I want the two electron cyclotron lines of silicon as separate peaks. My sample has a scattering time τ of 10 ps and my magnet stops at 1.5 T. The model gives every conduction valley the same τ; I can choose the microwave frequency and the angle θ by which the field tilts from [001] towards [110]. Tilting that way keeps the field equally far from [100] and [010], so those valleys share one line.

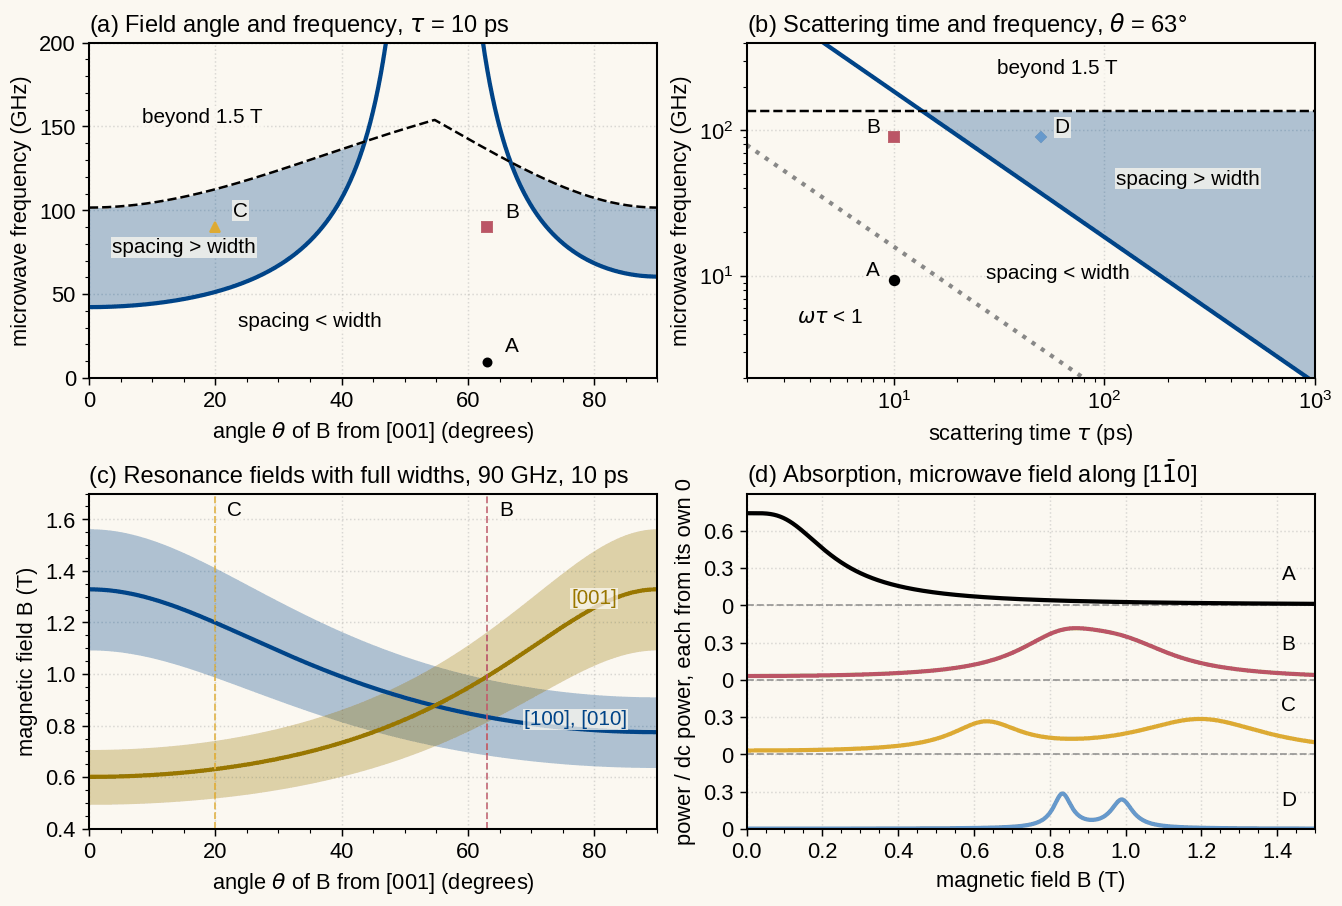

Trace B in (d) bothers me. At 90 GHz, ωτ = 2π × 0.090 × 10 ≈ 5.7, so the electrons turn through most of a circle between collisions. Still, there is only one lopsided hump. Perhaps each line is sharp enough to be a resonance, but too broad for its neighbour.

Quick test along the dashed line B in (c). The line centres are at 0.99 and 0.83 T, so the spacing is 0.16 T. The shaded bands are about 0.35 and 0.29 T tall, mean 0.32 T. The spacing is too small by a factor of 2.

Same sum along line C: the bands are about 0.22 and 0.42 T tall. The mean is 0.32 T again! Turning the crystal has hardly changed the average width, but the spacing is now 1.20 − 0.63 = 0.57 T. That explains the two peaks in trace C.

Could I stay at 63° and double the frequency instead? The width in tesla is set by τ and the mass, so it would stay put while the spacing doubled. But the upper line would move to about 2 T, out of my magnet's reach. A longer τ would work: in (b), going right from B leads into the blue region just past 20 ps. That takes a better sample, though, and turning this one is free.

Why not go all the way to θ = 0, where the centres are farthest apart? In (c) the top of the blue band there lies above 1.5 T, so I'd lose part of the upper line's flank. At 20° both bands fit.

**Setting: 90 GHz, field tilted θ = 20° from [001] towards [110].** For the alignment tolerance towards larger θ, I go right from C in (a) at constant frequency and stop at the blue curve.

Run time: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
